# Saturation time of a liquid gallium source

**Result.** A melt of $N_0$ moles of pure gallium is fed with $F$ moles of AsCl₃ per second. All the arsenic dissolves, and a fraction $e$ of the chlorine leaves as GaCl. The melt reaches the arsenic solubility $x_s$, and a GaAs crust begins to form, at

$$t_s=\frac{x_sN_0}{F\,D},\qquad D=1-x_s+3e\,x_s .$$

**Conventions.** The composition $x$ is the atomic fraction of arsenic in the liquid,

$$x=\frac{n_{\rm As}}{n_{\rm As}+n_{\rm Ga}},$$

where $n_{\rm As}$ and $n_{\rm Ga}$ are moles of atoms. The solubility $x_s$ is the value of $x$ in the liquid at equilibrium with solid GaAs at the source temperature. Time starts when AsCl₃ first reaches the melt.

**Premises.**

- The temperature is constant and the liquid is well mixed.
- Gallium leaves the source as GaCl, and arsenic does not leave it.
- The fraction $e$ is constant, with $0\le e\le 1$. The rest of the chlorine leaves as HCl.
- The liquid is richer in gallium than the solid, so $0<x_s<1/2$.
- Solid GaAs forms as soon as $x$ reaches $x_s$, without supersaturation.

Problems 1 to 3 prove the formula for $t_s$. Problem 4 finds how the chlorine fraction acts on it. Problem 5 proves that a crust grows from $t_s$ onward and finds its rate. Problem 6 supplies $F$ from the bubbler settings, and Problem 7 applies the chain to a small boat.

## Problem 1. What one mole of AsCl₃ does to the melt

**Statement.** Show that each mole of AsCl₃ adds one mole of arsenic to the melt and removes $3e$ moles of gallium, according to

$$\mathrm{AsCl_3}+3e\,\mathrm{Ga}+\tfrac32(1-e)\,\mathrm{H_2}\;\rightarrow\;\mathrm{As(melt)}+3e\,\mathrm{GaCl}+3(1-e)\,\mathrm{HCl}.$$

**Solution.** Hydrogen first reduces the chloride:

$$\mathrm{AsCl_3}+\tfrac32\mathrm{H_2}\rightarrow\mathrm{As}+3\,\mathrm{HCl}.$$

The arsenic enters the melt by premise. One mole of AsCl₃ carries three moles of chlorine atoms, of which $3e$ moles react with gallium:

$$3e\,\mathrm{HCl}+3e\,\mathrm{Ga}\rightarrow 3e\,\mathrm{GaCl}+\tfrac32e\,\mathrm{H_2}.$$

Each GaCl molecule holds one gallium atom and one chlorine atom, so $3e$ moles of chlorine remove $3e$ moles of gallium. Adding the two equations gives the overall equation.

The atom counts on its two sides agree:

| Element | Left side | Right side |
|---|---|---|
| As | $1$ | $1$ |
| Ga | $3e$ | $3e$ |
| Cl | $3$ | $3e+3(1-e)$ |
| H | $3(1-e)$ | $3(1-e)$ |

The rates of change in the melt before any solid forms are therefore

$$\dot n_{\rm As}=F,\qquad \dot n_{\rm Ga}=-3eF .$$

Their sum is $(1-3e)F$. The total number of moles in the melt grows for $e<1/3$, stays constant for $e=1/3$ and falls for $e>1/3$.

## Problem 2. Composition of the melt during the feed

**Statement.** Show that before saturation

$$x(t)=\frac{Ft}{N_0+(1-3e)Ft},$$

and that $x$ rises steadily with time.

**Solution.** The melt starts with $n_{\rm As}=0$ and $n_{\rm Ga}=N_0$. With constant $F$ the rates of Problem 1 integrate to

$$n_{\rm As}=Ft,\qquad n_{\rm Ga}=N_0-3eFt .$$

The total is $n=N_0+(1-3e)Ft$, and division of $n_{\rm As}$ by $n$ gives the stated composition. Differentiation yields

$$\frac{dx}{dt}=\frac{F\,[N_0+(1-3e)Ft]-Ft\,(1-3e)F}{[N_0+(1-3e)Ft]^2}=\frac{FN_0}{n^2}.$$

This is positive as long as liquid is present, so $x$ rises steadily.

The same result can be written without the time. Solving the composition formula for $Ft$ gives

$$Ft=\frac{xN_0}{1-(1-3e)x},\qquad n=\frac{N_0}{1-(1-3e)x}.$$

Insertion of this $n$ into the derivative gives a rate law in $x$ alone:

$$\frac{dx}{dt}=\frac{F}{N_0}\,[1-(1-3e)x]^2 .$$

**Feed that varies in time.** If $F$ depends on time while $e$ stays constant, the product $Ft$ is replaced by the dose

$$A(t)=\int_0^tF(t')\,dt' .$$

The two mole numbers become $A$ and $N_0-3eA$. The composition thus depends on the feed history through the dose alone, and an interruption of the feed leaves it unchanged.

## Problem 3. The saturation time

**Statement.** Show that $x$ reaches $x_s$ once, at $t_s=x_sN_0/(FD)$, and that the melt then holds

$$n_{\rm As}=\frac{x_sN_0}{D},\qquad n_{\rm Ga}=\frac{(1-x_s)N_0}{D}.$$

**Solution.** Set $x(t_s)=x_s$ in Problem 2 and clear the denominator:

$$Ft_s=x_sN_0+x_s(1-3e)Ft_s .$$

Collecting the terms in $Ft_s$ gives

$$Ft_s\,[1-x_s+3e\,x_s]=x_sN_0 .$$

The bracket is $D$. Since $D\ge 1-x_s>0$, division by $FD$ is allowed and gives the stated time.

The arsenic content at that time is $Ft_s=x_sN_0/D$. The gallium content is

$$N_0-3eFt_s=N_0\,\frac{D-3e\,x_s}{D}=\frac{(1-x_s)N_0}{D}>0 .$$

Both contents are linear in time and non-negative at the two ends of the interval from $0$ to $t_s$. Gallium is positive throughout, so liquid is present during the whole interval. The steady rise of $x$ from zero then makes the crossing unique.

**Second route.** Separating the rate law of Problem 2 gives

$$t_s=\frac{N_0}{F}\int_0^{x_s}\frac{dx}{[1-(1-3e)x]^2}=\frac{N_0}{F}\,\frac{x_s}{1-(1-3e)x_s}.$$

The last denominator equals $D$, so both routes agree.

**Solubility stated as a ratio.** Some data may give $z_s=n_{\rm As}/n_{\rm Ga}$ at saturation in place of the atomic fraction. Then $x_s=z_s/(1+z_s)$, and

$$t_s=\frac{z_sN_0}{F\,(1+3e\,z_s)} .$$

This also follows directly from the condition $Ft_s=z_s(N_0-3eFt_s)$. A ratio must not be inserted for $x_s$ in the first formula, because the two definitions lead to different denominators.

## Problem 4. How the chlorine fraction acts

**Statement.** Show that a larger $e$ shortens the saturation time, and that for all allowed $e$

$$\frac{x_sN_0}{F(1+2x_s)}\;\le\;t_s\;\le\;\frac{x_sN_0}{F(1-x_s)} .$$

Find also how a relative error in $x_s$ passes into $t_s$.

**Solution.** The derivative with respect to $e$ at fixed $N_0$, $F$ and $x_s$ is

$$\frac{\partial t_s}{\partial e}=-\frac{3x_s}{D}\,t_s<0 .$$

Removal of gallium concentrates the arsenic that has already dissolved, so saturation comes sooner. The longest time belongs to $e=0$, where $D=1-x_s$. The shortest belongs to $e=1$, where $D=1+2x_s$. These are the stated bounds, and their ratio is

$$\frac{t_s(e=0)}{t_s(e=1)}=\frac{1+2x_s}{1-x_s}=1+\frac{3x_s}{1-x_s}.$$

The estimate $t_0=x_sN_0/F$ treats the total number of moles as constant. Its ratio to the full result is

$$\frac{t_0}{t_s}=D=1+(3e-1)x_s .$$

The estimate agrees with the full result at $e=1/3$, where the total is indeed constant. It is too long for $e>1/3$ and too short for $e<1/3$.

The curves for different chlorine fractions lie close together at small solubility and spread apart as $x_s$ grows. They show the scaled saturation time $Ft_s/N_0$ against $x_s$, with $e$ held at 0, 1/3 and 1. The straight line for $e=1/3$ is also the estimate $t_0$ in the same scale, from which the curve for $e=0$ bends upward and the curve for $e=1$ downward.

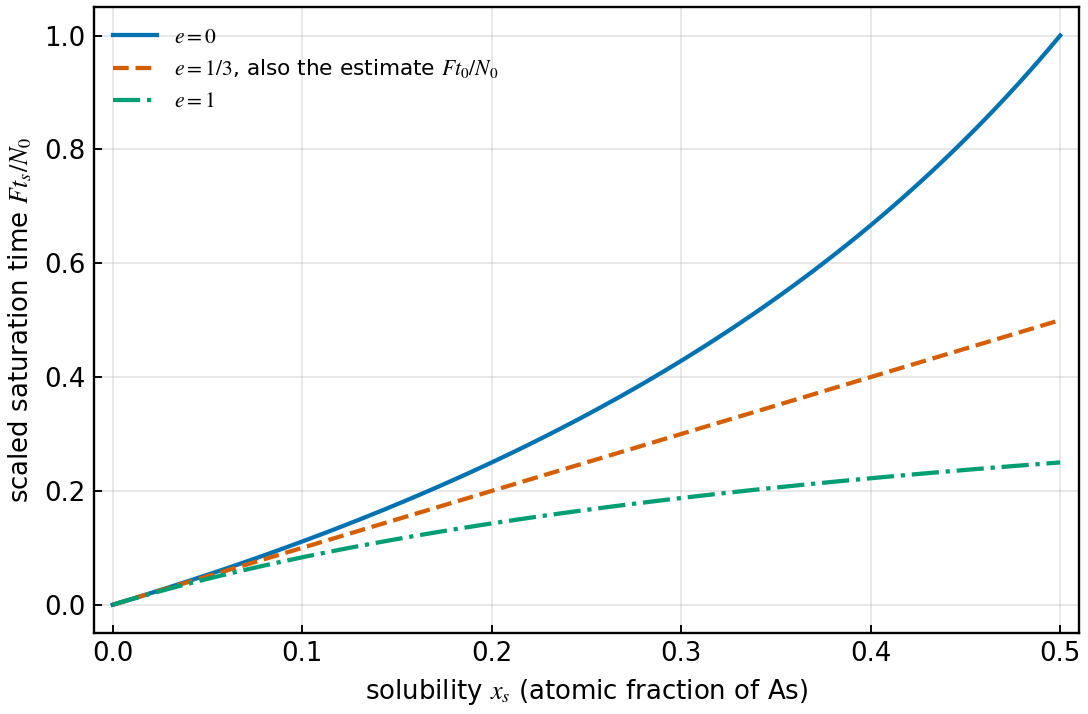

For the solubility, take the logarithm of $t_s$ and differentiate:

$$\frac{\partial\ln t_s}{\partial\ln x_s}=1-\frac{(3e-1)x_s}{D}=\frac1D .$$

A small relative error in $x_s$ therefore passes into $t_s$ multiplied by $1/D$.

## Problem 5. The crust after saturation

**Statement.** Let the feed continue after $t_s$ under the same premises, with melt and crust at equilibrium. All arsenic now stays in the source as a whole, and GaCl removes $3eF$ moles of gallium per second from it. Show that solid GaAs forms at the molar rate

$$r=\frac{F\,D}{1-2x_s},$$

and that the last liquid disappears at

$$t_d=\frac{N_0}{F(1+3e)} .$$

**Solution.** Without a solid, Problem 2 would carry $x$ above $x_s$. Equilibrium forbids this, so GaAs must form. Each mole of GaAs takes one mole of each element from the liquid:

$$\dot n_{\rm As}=F-r,\qquad \dot n_{\rm Ga}=-3eF-r .$$

The liquid keeps the composition $x_s$, which requires

$$(1-x_s)\,\dot n_{\rm As}=x_s\,\dot n_{\rm Ga} .$$

Insertion of the two rates gives

$$(1-x_s)F+3e\,x_sF=r\,[(1-x_s)-x_s],$$

and hence the stated $r$. It is positive because $D>0$ and $x_s<1/2$. The crust therefore begins at $t_s$ and continues to grow.

The total liquid content changes at the rate

$$\dot n=(1-3e)F-2r=-\frac{(1+3e)F}{1-2x_s}.$$

At $t_s$ the liquid holds $N_0/D$ moles, so it lasts for a further time

$$t_d-t_s=\frac{N_0(1-2x_s)}{F\,D\,(1+3e)} .$$

Adding $t_s$ gives

$$t_d=\frac{N_0}{FD}\,\frac{x_s(1+3e)+1-2x_s}{1+3e}=\frac{N_0}{F(1+3e)},$$

because the numerator of the second fraction equals $D$.

An overall balance confirms this. When the liquid is gone, the source is solid GaAs with equal amounts of the two elements. The arsenic amounts to $Ft_d$ and the gallium to $N_0-3eFt_d$. Equating them gives the same $t_d$, in which the solubility does not appear. At given $N_0$, $F$ and $e$, the solubility thus affects when the crust begins, but not when the liquid ends.

## Problem 6. The molar feed from a bubbler

**Statement.** Hydrogen passes through liquid AsCl₃ and leaves saturated with its vapour. The hydrogen flow is $Q$, expressed as a volume per second at the reference state $T_0$, $P_0$. The bubbler works at total pressure $P$, and the saturation pressure of AsCl₃ at the bubbler temperature is $p_v<P$. For ideal gases, show that

$$F=\frac{P_0Q}{RT_0}\,\frac{p_v}{P-p_v}.$$

**Solution.** The ideal gas law at the reference state converts the volume flow into a molar flow of hydrogen:

$$C=\frac{P_0Q}{RT_0}.$$

In the gas that leaves the bubbler, the mole fraction of AsCl₃ equals its share of the total pressure:

$$\frac{F}{F+C}=\frac{p_v}{P}.$$

Multiplying out gives $F(P-p_v)=Cp_v$, and thus the stated feed. If all this AsCl₃ reaches the melt, the saturation time becomes

$$t_s=\frac{x_sN_0}{D}\,\frac{RT_0}{P_0Q}\,\frac{P-p_v}{p_v}.$$

At fixed bubbler temperature and pressure, halving the hydrogen flow doubles the saturation time, provided that $e$ stays the same.

## Problem 7. A small gallium boat with a low bubbler flow

**Statement.** A boat holds 10 g of gallium, with atomic mass 69.723 amu. The bubbler receives hydrogen at 0.3 cm³ s⁻¹, referred to 273.15 K and 100000 Pa, and works at a total pressure of 100000 Pa. The model uses an assumed AsCl₃ saturation pressure of 1000 Pa, an assumed solubility $x_s=$ 0.02 and an assumed chlorine fraction $e=$ 0.9. Find when the crust begins, what the melt then contains, and how many complete growth runs of one hour fit before that time.

**Solution.**

*Gallium charge.* Division of the mass by the molar mass gives $N_0=$ 0.1434 mol.

*Feed.* Problem 6 gives a hydrogen flow $C=$ 1.32 × 10⁻⁵ mol s⁻¹ and an AsCl₃ feed $F=$ 1.33 × 10⁻⁷ mol s⁻¹. The gas brings 99 moles of hydrogen per mole of AsCl₃. This exceeds the 3/2 moles needed for the first reduction step of Problem 1.

*Saturation.* The denominator factor is $D=$ 1.034. Problem 3 then gives

$$t_s=\frac{x_sN_0}{FD},$$

which is 2.08 × 10⁴ s, or 5.78 hours. The estimate $x_sN_0/F$ would be longer by 3.40 percent, in accordance with Problem 4.

*Contents at saturation.* The melt has taken up 2.77 mmol of arsenic. GaCl has carried away 0.522 g of gallium, which leaves 9.48 g in the liquid. The ratio of dissolved arsenic to all atoms in the melt returns the assumed solubility.

*Growth runs.* Let the feed be on for one hour in each run and off between runs. Let the melt also stay at the source temperature and lose no material in the pauses. By the dose rule of Problem 2 the pauses do not count, and 5 complete runs fit before the crust begins. The next run would cross saturation.

*Crust.* If the feed continues, Problem 5 gives a GaAs formation rate of 1.44 × 10⁻⁷ mol s⁻¹. With the arsenic atomic mass of 74.922 amu, this is 74.8 mg of crust per hour. Under the premises of Problem 5 the liquid would last until 80.7 hours after the start.

*Influence of the assumed values.* The following table repeats the calculation for the same charge and feed, with two further assumed solubilities. Times are in hours.

| Assumed $x_s$ | $e=0$ | $e=1/3$ | $e=1$ |
|---|---|---|---|
| 0.01 | 3.02 | 2.99 | 2.93 |
| 0.02 | 6.09 | 5.97 | 5.74 |
| 0.04 | 12.4 | 11.9 | 11.1 |

Within each row, the full range of $e$ changes the time by less than the step to a neighbouring row does at fixed $e$. For this model boat, the solubility therefore matters more than the chlorine fraction over the tabulated ranges. The times belong to the model with its assumed solubility, chlorine fraction and saturation pressure.